Appendix. A three-level model of the unified interpolation between local and itinerant magnetism

1. Conventions and general statement

Each of N sites carries a classical vector S_i with three real components. The exchange energy is −Σ_ij J_ij S_i·S_j, where the sum runs over ordered pairs, so that each pair counts twice. The eigenvalues of the matrix J_ij are written J_q, and J_0 is the largest one, belonging to the uniform mode. The susceptibility χ_q is the response of one component of S_q to its conjugate field. It has the unit of an inverse energy. The magnetic moment of a site, in units of μB, is twice S_i. The local amplitude S_L² is the thermal mean of S_i².

The statement to be illustrated consists of two equations,

(1) 1/χ_q = 1/χ_0 + 2(J_0 − J_q),
(2) kB T (1/N) Σ_q χ_q = S_L²/3,

together with a rule for S_L². If S_L² is fixed (stiff amplitude), letting χ_0 → ∞ in (2) gives the Curie temperature of the spherical model,

(3) kB Tc = (S_L²/3) / [(1/N) Σ_q 1/(2(J_0 − J_q))],

where the sum omits the uniform mode. If S_L² instead rises linearly with 1/χ_0 (soft amplitude), the two equations together with this rule become the self-consistent renormalisation (SCR) equation in its classical form.

2. An energy for which both equations hold

Let s = (1/N) Σ_i S_i², and add to the exchange energy a cost N W(s) with

W(s) = (b/2)(s − s0)², b > 0.

The constant b is the stiffness of the amplitude. A positive s0 means that W alone favours a finite moment. For s0 ≤ 0 the minimum of W over the allowed range s ≥ 0 lies at s = 0.

Fix s with a Lagrange multiplier λ. The modes then separate, and a real component v of mode q has the energy (λ − J_q)v². Its thermal mean square is kB T/(2(λ − J_q)), and its susceptibility is χ_q = 1/(2(λ − J_q)). Subtracting the inverse susceptibility of the uniform mode gives (1). The free energy per site, to be made stationary in s and λ, is

W(s) − λs + (3/2) kB T (1/N) Σ_q ln[(λ − J_q)/(π kB T)].

Stationarity in λ gives s = 3kB T (1/N) Σ_q χ_q, which is (2) with S_L² = s. Stationarity in s gives λ = W′(s) = b(S_L² − s0). For N → ∞ the method of steepest descent makes these conditions the solution for the quantities per site.

Let s0 > −J_0/b. At T = 0 all the weight sits in the uniform mode, and W(s) − J_0 s is smallest at

M0² = s0 + J_0/b.

Here M0 is the ordered value of |S| at T = 0. Inserting λ into 1/χ_0 = 2(λ − J_0) gives

(4) 1/χ_0 = 2b[S_L²(T) − M0²].

With (1) and (2) this reads

(5) 1/χ_0 = −2bM0² + 6b kB T (1/N) Σ_q 1/[1/χ_0 + 2(J_0 − J_q)].

Equation (5) is the classical SCR equation for the present energy: a negative bare inverse susceptibility is raised by the thermal fluctuations, which themselves depend on χ_0. For b → ∞ at fixed M0, equation (4) forces S_L² = M0² at any finite 1/χ_0, which is the stiff case.

3. The smallest spectrum

A finite N gives no transition. The uniform mode contributes kB T χ_0/N to (2), so χ_0 → ∞ at T > 0 would require an infinite S_L², whereas (4) keeps it finite. The number of sites must therefore go to infinity, but the number of different levels J_q can stay small.

Suppose first that all nonuniform modes share one level. If the coupling of a site to itself vanishes for N → ∞, the mean of J_q vanishes, and so does this level. Equation (3) then gives 2J_0 S_L²/3, the mean-field value for classical vectors of fixed length. If only the uniform mode has the level J_0, three levels are thus the smallest number that can separate the spherical result from mean field.

Such a spectrum arises on the bcc lattice as follows. Join each corner site to one body-centre site in a pair with coupling K > 0, and add a coupling A/N, with A > 0, between all sites. The levels are

uniform mode: J_0 = K + A, once;
other in-phase pair modes: K, N/2 − 1 times;
out-of-phase pair modes: −K, N/2 times.

The label q now stands for the wave vector of the pair lattice together with the relative phase within a pair. The two sites of a pair are equivalent, so S_L² is the same on all sites. Write k = K/J_0, which lies between 0 and 1.

4. Stiff amplitude in closed form

For N → ∞ the uniform mode has no weight above Tc, and the two remaining levels have weight one half each. Equation (3) becomes

(6) kB Tc = (2M0²/3)(J_0² − K²)/J_0 = (2J_0 M0²/3)(1 − k²).

The factor 1 − k² is the ratio to the mean-field value.

Above Tc let u = 1/χ_0 + 2J_0 and τ = 3kB T/M0². Equation (2) reads

½[1/(u − 2J_0 k) + 1/(u + 2J_0 k)] = 1/τ,

or u² − τu − 4K² = 0. The positive root gives

(7) 1/χ_0 = −2J_0 + ½[τ + √(τ² + 16K²)].

For large τ this becomes τ − 2J_0 + 4K²/τ plus terms that fall off faster. Define the Curie constant by the slope, C = d(kB T)/d(1/χ_0). Then C → M0²/3 at high temperature, which is the value S_L²/3 of the general statement. At Tc the slope is C = (M0²/3)(1 + k²), so the simple value is a high-temperature limit and not a property of the whole curve.

5. Any stiffness in closed form

Let x = 1/(2J_0 χ_0) and define the softness η = J_0/(bM0²). Equation (4) becomes S_L² = M0²(1 + ηx), and (2) gives the temperature as an explicit function of the inverse susceptibility:

(8) T/Tc = (1 + ηx)[(1 + x)² − k²] / [(1 − k²)(1 + x)].

The right side rises with x, so each T > Tc has one solution. For given T it is the root of a cubic equation in x. At x = 0 the result is T = Tc for every η: once M0 and the levels are given, the stiffness does not enter Tc. It enters the slope, which at Tc is

(9) C(Tc) = (M0²/3)[1 + k² + η(1 − k²)].

The two ends of the interpolation follow from (8). For η = 0 it is the stiff solution (7). For η → ∞ at fixed T/Tc the product ηx stays finite while x → 0, and (8) reduces to T/Tc = 1 + ηx, that is

(10) 1/χ_0 = 2bM0²(T/Tc − 1).

This is a Curie–Weiss law for all T > Tc, whereas the stiff solution (7) approaches one at high temperature. In the soft case the shares of the nonuniform modes stay fixed and S_L² = M0² T/Tc grows. The Curie constant is then kB Tc/(2bM0²) and is no longer set by the amplitude alone.

For finite b the slope C grows without bound as T → ∞, because S_L² increases with 1/χ_0. The value S_L²/3 therefore requires the stiff limit to be taken before the high-temperature limit.

Below Tc the multiplier stays at J_0 for N → ∞. Hence S_L² = M0², the nonuniform modes carry the part M0² T/Tc, and the uniform mode carries M0²(1 − T/Tc).

6. Numbers with the moment and Curie temperature of bcc Fe

The compiled spin moment is 2.13 μB per atom (Ekholm 2018), and the compiled Curie temperature is 1043 K (Arale Brännvall 2024). With the moment convention above, M0 = 1.065 and M0² = 1.13.

The pair coupling is a model choice, k² = 1/8; section 7 gives its reason. Equation (6) then yields J_0 = 136 meV, K = 48.0 meV and A = 87.8 meV. These are parameters of the three-level model. The line to which the stiff solution tends at high temperature cuts the temperature axis at 1192 K, the mean-field Curie temperature of the model.

For the neighbourhood of the local limit take an assumed softness η = 0.1, and for contrast an assumed η = 10. The first corresponds to b = 1198 meV. Equation (8) gives these values of T/Tc:

1/(2J_0 χ_0) | η = 0 | η = 0.1 | η = 10
0 | 1 | 1 | 1
0.02 | 1.026 | 1.028 | 1.231
0.1 | 1.127 | 1.139 | 2.255
0.3 | 1.376 | 1.417 | 5.503

In the first row below Tc's own row, the soft limit (10) would give T/Tc = 1.200 for η = 10.

At T = 1300 K the stiff solution (7) gives 1/χ_0 = 53.0 meV. The cubic for η = 0.1 gives 48.3 meV, and the amplitude S_L² has grown by 1.78 percent above M0². The softer amplitude has the larger susceptibility at the same temperature, because the right side of (8) increases with η at fixed x > 0.

The plot below shows 1/χ_0 against temperature above Tc for the three values of η in the table and an assumed intermediate value η = 1, with M0, J_0 and K held fixed at the values above. All four curves go to zero at the same Tc, and the softer the amplitude, the more slowly 1/χ_0 rises with temperature.

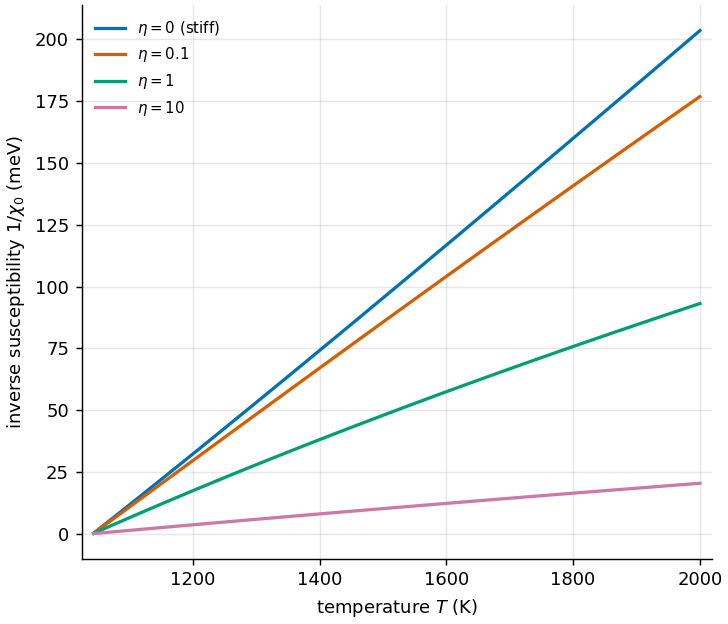

The slope at Tc shows the change of regime. In units of M0²/3, equation (9) gives C(Tc) = 1.12 for η = 0, 1.21 for η = 0.1 and 9.88 for η = 10. Reading 3C(Tc) as the squared local amplitude would thus overestimate M0² by these factors.

7. Comparison with the general statement

Equations (1) to (5) did not use the three-level spectrum. They can be applied to the bcc lattice with equal couplings between nearest neighbours, for which

J_q = J_0 cos θ1 cos θ2 cos θ3,

where each θ is half the product of the cubic lattice constant and a Cartesian component of q. The average over q is an average over three independent angles.

High temperature. For stiff amplitude and any bounded spectrum of zero mean, expanding (2) in 1/u gives

1/χ_0 = τ − 2J_0 + 4⟨J_q²⟩/τ + …,

where ⟨J_q²⟩ is the average over q. The Curie constant S_L²/3 is therefore general in this limit. On the nearest-neighbour lattice ⟨J_q²⟩ = J_0²/8, and in the three-level model ⟨J_q²⟩ = K². The choice k² = 1/8 makes the two expansions agree through the term shown.

Curie temperature. Averaging 1/(1 − cos θ1 cos θ2 cos θ3) over one angle gives an inverse square root, over the second a complete elliptic integral, and over the third Watson's value Γ(1/4)⁴/(4π³) = 1.3932. Equation (3) then gives

kB Tc = (2J_0 S_L²/3) · 4π³/Γ(1/4)⁴.

The ratio to mean field is 0.7178, against 0.875 in the three-level model. The lattice value is lower. To reproduce the same M0 and Tc, the nearest-neighbour lattice needs J_0 = 166 meV.

Slope at Tc. In the three-level model the nonuniform modes are separated from the uniform one by J_0 − J_q ≥ A, and C(Tc) is finite. On the nearest-neighbour lattice J_0 − J_q is proportional to q² at small q. Differentiating the sum in (2) with respect to 1/χ_0 leads to integrals of the type

∫₀^∞ q² dq/(y + q²)² = π/(4√y),

where y is proportional to 1/χ_0. They diverge as y → 0. For any b > 0 the curve of 1/χ_0 against T therefore starts at Tc with zero slope, and C(Tc) is infinite.

Soft limit. The derivation of (10) requires the sum in (3) to be finite, as it is for both spectra. Taking b → 0 at fixed M0, J_0 and T/Tc > 1 gives (10) for both. The three-level model thus reproduces the soft limit (10) and, for k² = 1/8 and equal J_0 and M0, the stiff high-temperature expansion through the term shown, while the numerical factor in Tc and the initial slope depend on the spectrum J_q.